Charge partition with nonuniform mobility and width: limits and scaling

Conventions

I take an n-type channel with x running from the source (0) to the drain (L). Q ≥ 0 is the magnitude of the areal electron charge, V is the channel quasi-Fermi potential, and I is positive when conventional current flows from drain to source. Terminal currents are positive into the device. μ(x) and W(x) do not change in time, and there is no generation, recombination or gate leakage. The law Q(V) is the same at every x; the gate voltage may move it in time. Then

I = μ W Q ∂V/∂x,  W ∂Q/∂t = −∂I/∂x.

1. The weight

I define G(x) = ∫₀ˣ dx′/(μW) and g(x) = G(x)/G(L). Dividing the current by μW and integrating over the channel gives

∫₀ᴸ I dx/(μW) = ∫ Q dV from V_S to V_D ≡ Φ.

At a given gate voltage the right side depends on the end voltages alone, because the law Q(V) is the same at every x. Continuity, integrated from the drain side, gives I(x) = I(L) + ∫ₓᴸ W ∂Q/∂t dx′. I insert this and exchange the order of the double integral:

I(L,t) = Φ/G(L) − ∫₀ᴸ g W ∂Q/∂t dx.

In the quasi-static step, Q(x,t) becomes the dc profile at the instantaneous terminal voltages. The last term is then dT_D/dt with the drain charge

T_D = −∫₀ᴸ g W Q dx.

The source charge has weight 1 − g. Since g′ = 1/(μW G(L)), g equals x/L at every x if and only if μW is constant.

2. Dimensional analysis

The damaged segment has length d and ends at the drain. Outside it the mobility and width are μ₁ and W₁; inside they are μ₂ and W₂. The damage leaves Q(V) unchanged. I take the linear law Q = C(V_P − V), with Q₀ at the source end and ηQ₀ at the drain end, 0 ≤ η ≤ 1. Equal terminal voltages give η = 1, and saturation is η = 0.

Time enters the dc charge problem through the mobilities alone, so only their ratio can survive in a charge. Lengths along and across the channel can be rescaled separately. Hence T_D/(Q₀W₁L) depends on four numbers:

δ = d/L,  r = μ₁/μ₂ ≥ 1,  w = W₂/W₁,  η.

The drain share p = T_D/(T_D + T_S) needs fewer. At dc, I dG = Q dV, which integrates to

Q/Q₀ = q(g) = √(1 − (1 − η²)g).

Also W dx = G(L) μW² dg. The weight is set by μW, but the charge found per step of g is set by μW². With

D = 1 − δ + rδ/w,  g₁ = (1 − δ)/D,  λ = w²/r,

the share is the average of g with density q for g < g₁ and λq for g > g₁. Four parameters have collapsed to three: g₁, λ and η. With F(q) = q³/3 − q⁵/5 and q₁ = q(g₁), the integrals for η < 1 give

p = 3[F(1) − F(q₁) + λ(F(q₁) − F(η))] / {(1 − η²)[1 − q₁³ + λ(q₁³ − η³)]}.

My model channel has these assumed values: L = 100 nm, d = 20 nm, W₁ = W₂ = 50 nm, μ₁ = 200 cm²/(V s), μ₂ = 40 cm²/(V s), and a source-end electron density of 6 × 10¹² cm⁻². So δ = 0.200, r = 5 and D = 1.80. At fixed Φ the damage divides the dc current by D.

3. Equal terminal voltages, uniform width

For η = 1 and w = 1 the charge density is flat, and the average of g is

p = ½ [1 + (r − 1)δ²]/[1 + (r − 1)δ] = δ/2 + (1 − δ)/{2[1 + (r − 1)δ]}.

The second form separates the regimes.

Weak damage, r → 1: p ≈ ½ − ½(r − 1)δ(1 − δ).
Strong damage, r → ∞ at fixed δ: p ≈ δ/2 + (1 − δ)/(2rδ).
Short segment, δ → 0 at fixed r: p ≈ ½ − ½(r − 1)δ.
Long segment, δ → 1: p ≈ ½ − ½(1 − 1/r)(1 − δ).

The strong-damage limit has a simple reading: g vanishes over the good part and rises from 0 to 1 across the segment, so the drain owns half of the segment's charge.

The crossover in r lies at (r − 1)δ = 1, where the excess resistance of the segment equals the resistance of the undamaged channel. There p is midway between ½ and δ/2. For the model's r this happens at d = 25 nm.

In δ there is a second scale. The derivative of p has the sign of (r − 1)δ² + 2δ − 1, which for r > 1 changes once, from negative to positive. The minimum is at

δ* = 1/(1 + √r), and there p = δ*.

At its least favourable length, the damaged fraction equals the drain share. For the model, δ* = 0.309, or d = 30.9 nm. The assumed segment is shorter than both crossover lengths.

The minimum of the drain share deepens and moves to shorter segments as r grows. The figure shows p against δ for four mobility ratios, with η = 1 and w = 1 held fixed, together with the strong-damage limit δ/2. Beyond the minimum the curves draw closer to this limit as r increases, while at δ = 0 and δ = 1 every ratio gives p = ½.

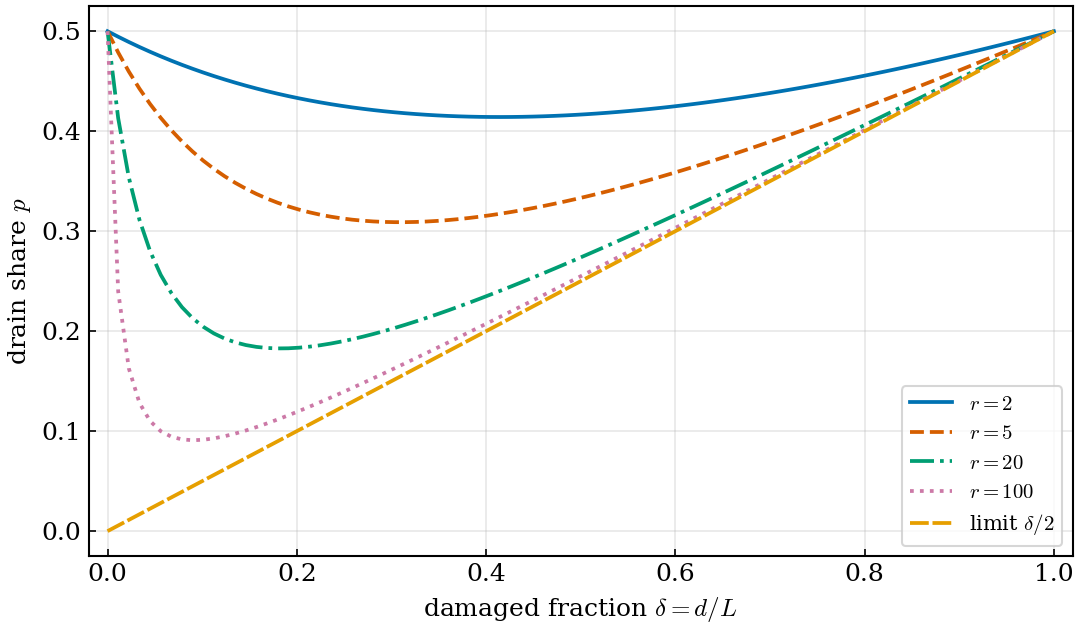

I checked the result without using g. For a small gate signal proportional to eˢᵗ at equal terminal voltages, the charge perturbation y, scaled to its terminal value, obeys (m y′)′ = σy in ξ = x/L. Here y(0) = y(1) = 1, σ = sL²C/(μ₁Q₀), and m is 1 outside the segment and 1/r inside. The drain's part of the charging current is m y′(1)/[m y′(1) − m y′(0)]. At σ = 1.00 × 10⁻⁴ it agrees with the formula for p to within 1/1000.

4. Saturation, uniform width

With η = 0, κ = 1 − 1/r and u = 1 − g₁ = rδ/D,

p = [2/5 − κ(u^(3/2) − (3/5)u^(5/2))]/[1 − κu^(3/2)].

Weak damage: p ≈ 2/5 − (3/5)(r − 1)δ^(3/2)(1 − δ).
Short segment, rδ ≪ 1: p ≈ 2/5 − (3/5)(r − 1)√r δ^(3/2).
Long segment: p ≈ 2/5 − (3/5)κ(1 − δ).

The power 3/2 replaces the linear law of section 3 because the charge density falls to zero at the drain, where the short segment sits.

For strong damage the good part keeps density Q₀ with g = 0. The segment holds 2/3 of its full charge, and 4/15 of its full charge belongs to the drain. Therefore

p∞ = (4δ/15)/(1 − δ/3) = 4δ/[5(3 − δ)].

Expanding numerator and denominator to first order in 1/r, with b = 1 − δ, gives

p ≈ p∞ + {3/[r(3 − δ)]} {4b/15 + b²/(2δ) + p∞[b/3 + b²/(4δ)]}.

5. Bias between the two limits

Near equal voltages, q ≈ 1 − (1 − η²)g/2. Expanding the ratio of averages gives

p ≈ ⟨g⟩ − ½(1 − η²)(⟨g²⟩ − ⟨g⟩²),

where the brackets are averages over the flat charge distribution. The first effect of drain bias is the variance of the weight; for the model it is 0.0583.

Near saturation, [√(1 − g + η²g) − √(1 − g)]/η² stays below g/√(1 − g), which is integrable. The leading correction is therefore of order η². For w = 1,

p ≈ p_sat + (3η²/4)[16/15 − κA₂ − p_sat(4/3 − κA₁)]/[1 − κu^(3/2)],

A₁ = 2√u − (2/3)u^(3/2),  A₂ = 2√u − (4/3)u^(3/2) + (2/5)u^(5/2).

In the model the coefficient of η² is 0.163.

The linear and 3/2-power laws in δ meet at a bias-dependent length. A short segment lowers p in proportion to the integral of q from g₁ to 1. For η ≪ 1 this integral is ηu when u ≪ η², and (2/3)u^(3/2) when η² ≪ u ≪ 1. The two asymptotes cross at u = 9η²/4. With u ≈ rδ,

δ_x = 9η²/(4r).

At an assumed η = 0.2 the crossover length is 1.80 nm, shorter than the model's segment.

6. Width of the damaged segment

Now I let w vary. At η = 1 the share becomes

p = ½ + δ(1 − δ)(w − r/w)/[2(1 − δ + wδ)(1 − δ + rδ/w)].

Narrow segment, w → 0: p ≈ w[(1 − δ)/(2rδ) + δ/(2(1 − δ))].
Wide segment, w → ∞: 1 − p ≈ (1/w)[(1 − δ)/(2δ) + rδ/(2(1 − δ))].

In saturation the same two limits are

w → 0: p ≈ w[(1 − δ)/(2rδ) + 4δ/(15(1 − δ))],
w → ∞: 1 − p ≈ (3/5)[(1 − δ)/δ]^(3/2)/√(rw).

The wide limit is approached as w^(−1/2) in saturation and as 1/w at equal voltages.

The crossover is at w = √r. There λ = 1, so the density in g has no step and p takes the uniform-channel value at every η: ½ at equal voltages and 2/5 in saturation. This is the condition μW² = constant. It is not the condition μW = constant that makes g = x/L. For r > 1 the channel with w = √r has a bent weight and an unchanged share. In the model it would need a segment width of 112 nm.

7. Numbers for the damaged channel

I return to w = 1 and compare the share from g with the share from x/L, both taken on the same dc charge profile. The last column is the magnitude of the drain charge in electrons, from g.

η | share from g | share from x/L | drain electrons
1 | 0.322 | 1/2 | 96.7
0.2 | 0.273 | 0.447 | 66.6
0 | 0.268 | 0.443 | 64.5

The linear weight overstates the drain charge by a factor of 1.55 at equal voltages and 1.65 in saturation. These factors belong to the assumed model. They follow from δ, r and η, so they stay the same when all lengths along the channel, or all mobilities, are multiplied by a common factor.